# Appendix: Helmholtz-layer correction to the Mott–Schottky plot

The interface capacitance of a depleted semiconductor electrode is derived here for a depletion layer in series with a Helmholtz layer of constant capacitance. The derivation is written for a p-type electrode with acceptors that may be partly ionised in the bulk. The n-type form and the limit of complete ionisation follow from it.

## A.1 Premises and conventions

All charges and capacitances are per unit area, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$. The semiconductor fills $x>0$, with its surface at $x=0$. The premises are:

1. The problem is one-dimensional. The acceptors have a uniform, continuous density $N_A$, and $\varepsilon$ is constant.
2. The holes obey Boltzmann statistics, and electrons are left out. The acceptors form a single level at a fixed energy above the valence-band edge.
3. The semiconductor is thick enough to contain a neutral bulk.
4. There are no surface states. Any surface charge $\sigma_f$ is fixed, independent of the electrode potential.
5. The countercharge in the electrolyte lies on one plane, and the layer between this plane and the semiconductor has a constant capacitance $C_H$. Beyond the plane the electrolyte has a uniform potential $\phi_{el}$.
6. No charge crosses the interface. The potential is modulated slowly enough for holes and acceptor occupation to stay in equilibrium.

The electrode potential $U$ is measured against a reference electrode in the electrolyte. At the flat-band potential $U_{fb}$ the semiconductor has no space charge. Depletion of a p-type electrode corresponds to $U<U_{fb}$, so it is convenient to use

$$V=U_{fb}-U .$$

## A.2 Charge of the depletion layer

Let $w(x)=\phi(x)-\phi_b$ be the electrostatic potential relative to the neutral bulk, and let $w_s=w(0)>0$ be the band bending expressed as a potential. With $y=ew/k_BT$, the hole density is

$$p=p_0e^{-y}.$$

For a single acceptor level, Fermi–Dirac occupation combined with Boltzmann holes gives the ionised density

$$N_A^-=\frac{N_A}{1+p/p_1},$$

where $p_1$ depends on temperature and on the level, but not on position. Let $f_0$ be the ionised fraction in the bulk. Neutrality there requires $p_0=f_0N_A$, and the occupation law at $p=p_0$ gives $p_0/p_1=1/f_0-1$. Hence

$$\frac{N_A^--p}{N_A}=\frac{1}{1+(1/f_0-1)e^{-y}}-f_0e^{-y}. \tag{A1}$$

The charge density is $e(p-N_A^-)$, so Poisson's equation reads

$$\frac{d^2w}{dx^2}=\frac{e}{\varepsilon}\,(N_A^--p).$$

Multiply both sides by $dw/dx$ and integrate from the bulk, where $w$ and $dw/dx$ vanish, to the surface. Since $dw=(k_BT/e)\,dy$,

$$\frac12\left(\frac{dw}{dx}\right)^2_{x=0}=\frac{k_BTN_A}{\varepsilon}\,G(y_s),\qquad y_s=\frac{ew_s}{k_BT},$$

where $G$ is the integral of (A1) from $0$ to $y$:

$$G(y)=\ln\!\left(1-f_0+f_0e^{y}\right)-f_0\left(1-e^{-y}\right). \tag{A2}$$

Differentiating (A2) returns (A1), and $G(0)=0$.

Let $-Q$ be the space charge of the semiconductor, with $Q>0$ in depletion. Integrating Poisson's equation over $x$ gives $Q=-\varepsilon\,(dw/dx)_{x=0}$. Therefore

$$Q^2=2\varepsilon k_BTN_A\,G(y_s). \tag{A3}$$

To isolate the part that survives in strong depletion, take $f_0e^{y}$ out of the logarithm:

$$G(y)=y+\ln f_0-f_0+\left[\ln\!\left(1+\frac{1-f_0}{f_0}e^{-y}\right)+f_0e^{-y}\right].$$

Because $\ln(1+z)\le z$ for $z\ge0$, the bracket is at most

$$\eta(y)=\left(\frac{1-f_0}{f_0}+f_0\right)e^{-y}.$$

The magnitude of its derivative has the same bound. The depletion condition is $\eta(y_s)\ll1$. The bracket is then dropped, and (A3) becomes

$$Q^2=2B\,(w_s-\delta),\qquad B=e\varepsilon N_A,\qquad \delta=\frac{k_BT}{e}\,(f_0-\ln f_0). \tag{A4}$$

For complete ionisation, $f_0=1$ and $\delta=k_BT/e$.

## A.3 Division of the electrode potential

The Fermi level in the neutral bulk has a fixed distance from the electrostatic energy there, and the reference electrode is fixed relative to $\phi_{el}$. Thus

$$U=\phi_b-\phi_{el}+c,$$

with a constant $c$. Let $\phi_s$ be the potential at the semiconductor surface. Then $\phi_b-\phi_s=-w_s$. The charge on the semiconductor side of the Helmholtz layer is $\sigma_f-Q$, so

$$\phi_s-\phi_{el}=\frac{\sigma_f-Q}{C_H}+\chi,$$

where $\chi$ is a constant dipole contribution. Adding the two differences gives

$$U=-w_s-\frac{Q}{C_H}+\left(\frac{\sigma_f}{C_H}+\chi+c\right).$$

At flat band $w_s=Q=0$, so the bracket equals $U_{fb}$. It follows that

$$V=w_s+\phi_H,\qquad \phi_H=\frac{Q}{C_H}. \tag{A5}$$

Here $\phi_H$ is the magnitude of the change in the Helmholtz potential difference from its flat-band value. The fixed surface charge and the dipole enter through $U_{fb}$ alone.

Solving (A4) for $w_s$ and inserting it in (A5) gives

$$V=\delta+\frac{Q^2}{2B}+\frac{Q}{C_H}. \tag{A6}$$

## A.4 The corrected Mott–Schottky line

The semiconductor charge is $-Q$ and $dU=-dV$, so the differential capacitance is $C=dQ/dV$. Differentiating (A6) with respect to $Q$ gives

$$\frac1C=\frac{dV}{dQ}=\frac{Q}{B}+\frac1{C_H}. \tag{A7}$$

The first term is $1/C_{sc}$, the reciprocal capacitance of the depletion layer. Squaring (A7),

$$\frac1{C^2}=\frac1{C_H^2}+\frac2B\left(\frac{Q^2}{2B}+\frac{Q}{C_H}\right).$$

By (A6), the bracket is $V-\delta$. Hence

$$\boxed{\frac1{C^2}=\frac1{C_H^2}+\frac{2\,(U_{fb}-U-\delta)}{e\varepsilon N_A}} \tag{A8}$$

The plot of $1/C^2$ against $U$ is a straight line with slope $-2/(e\varepsilon N_A)$, independent of $C_H$. The reason is visible in the squared expression. Its term $Q^2/B^2$ equals $2(w_s-\delta)/B$, and its cross term equals $2\phi_H/B$. The cross term therefore restores the part of the applied potential that falls across the Helmholtz layer.

Setting $1/C^2=0$ in (A8) gives the extrapolated intercept

$$U_0=U_{fb}-\delta+V_H,\qquad V_H=\frac{e\varepsilon N_A}{2C_H^2}. \tag{A9}$$

If the Helmholtz layer is ignored, the flat-band potential is read as $U_0+\delta$. This value is too positive by $V_H$ for a p-type electrode.

For an n-type electrode, reverse the signs of all charges and potential differences, replace $N_A$ by the donor density $N_D$, and let $f_0$ be the ionised donor fraction. With complete ionisation,

$$\frac1{C^2}=\frac1{C_H^2}+\frac{2\,(U-U_{fb}-k_BT/e)}{e\varepsilon N_D},$$

$$U_0=U_{fb}+\frac{k_BT}{e}-\frac{e\varepsilon N_D}{2C_H^2}.$$

## A.5 The Helmholtz potential drop

Equations (A4) and (A5) express the drop through the band bending:

$$\phi_H=\frac{\sqrt{2e\varepsilon N_A\,(w_s-\delta)}}{C_H}. \tag{A10}$$

To express it through the applied potential, solve the quadratic equation (A6) for $Q$ and take the root with $Q\ge0$:

$$Q=\frac{B}{C_H}\left(\sqrt{1+\frac{V-\delta}{V_H}}-1\right).$$

Division by $C_H$, with $B/C_H^2=2V_H$, gives

$$\phi_H=2V_H\left(\sqrt{1+\frac{V-\delta}{V_H}}-1\right). \tag{A11}$$

The straight line (A8) therefore does not imply a constant Helmholtz potential difference.

A related consequence concerns data from which $1/C_H$ has been subtracted before squaring. Since $1/C_{sc}^2=Q^2/B^2$ and $dQ/dV=C$,

$$\frac{d}{dV}\frac1{C_{sc}^2}=\frac{2Q}{B^2}\,C=\frac2B\left(1-\frac{C}{C_H}\right), \tag{A12}$$

where the last step uses $Q/B=1/C-1/C_H$. A plot of $1/C_{sc}^2$ against $U$ is thus curved. Reading its local slope as $-2/(e\varepsilon N_A)$ overestimates the acceptor density by the factor $1/(1-C/C_H)$.

## A.6 Illustration: boron-doped diamond

Consider a model boron-doped diamond electrode at 300 K with $N_A$ = 10²⁰ cm⁻³. The static dielectric constant is 5.7 (compiled value, Ioffe Institute). The assumed Helmholtz capacitance is 0.03 F m⁻², and the assumed ionised fraction in the bulk is $f_0$ = 0.01. The electrode is held at $V$ = 1.5 V, that is, negative of flat band by this amount.

The two offsets in (A9) are

- $\delta$ = 0.119 V, from the holes and the partial ionisation;
- $V_H$ = 0.449 V, from the Helmholtz layer.

The intercept therefore lies at $U_0-U_{fb}$ = 0.330 V, on the positive side of flat band. Ignoring the Helmholtz layer would place the flat-band potential too positive by 0.449 V.

Equation (A11) gives $\phi_H$ = 0.915 V, which leaves a band bending $w_s$ = 0.585 V. More than half of the applied potential difference lies across the Helmholtz layer. The bound on the dropped terms is $\eta(y_s)$ = 1.5 × 10⁻⁸, so the depletion condition is met.

Equation (A8) gives $C$ = 0.0149 F m⁻². The ratio $C/C_H$ is 0.495. By (A12), the local slope of a plot of $1/C_{sc}^2$ would overestimate the acceptor density by a factor of 1.98.

The inverse squared capacitance is plotted against $V$ for this electrode, with $N_A$ = 10²⁰ cm⁻³, $f_0$ = 0.01, $C_H$ = 0.03 F m⁻² and a temperature of 300 K held fixed. The line (A8) runs parallel to the line without a Helmholtz layer and lies above it. Subtracting $1/C_H$ before squaring gives instead a curve whose slope is everywhere smaller than that of the two lines.

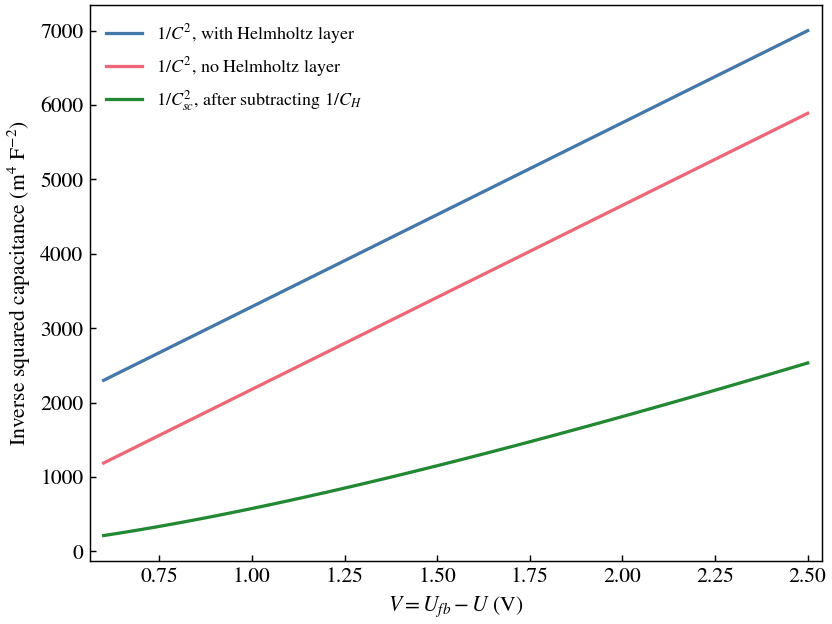

The line can be compared with the complete function (A2). Solving (A3) and (A5) without dropping any term at $V$ = 1.5 V and $V$ = 2.5 V, and drawing a straight line through the two values of $1/C^2$, gives an intercept at $U_0-U_{fb}$ = 0.330 V. This agrees with (A9).

The equivalent depletion width $Q/(eN_A)$ is 1.71 nm, smaller than the length $N_A^{-1/3}$ = 2.15 nm that characterises the acceptor spacing. The continuous acceptor density is thus a premise of the model at this doping, and the potentials and capacitances above are results of that model.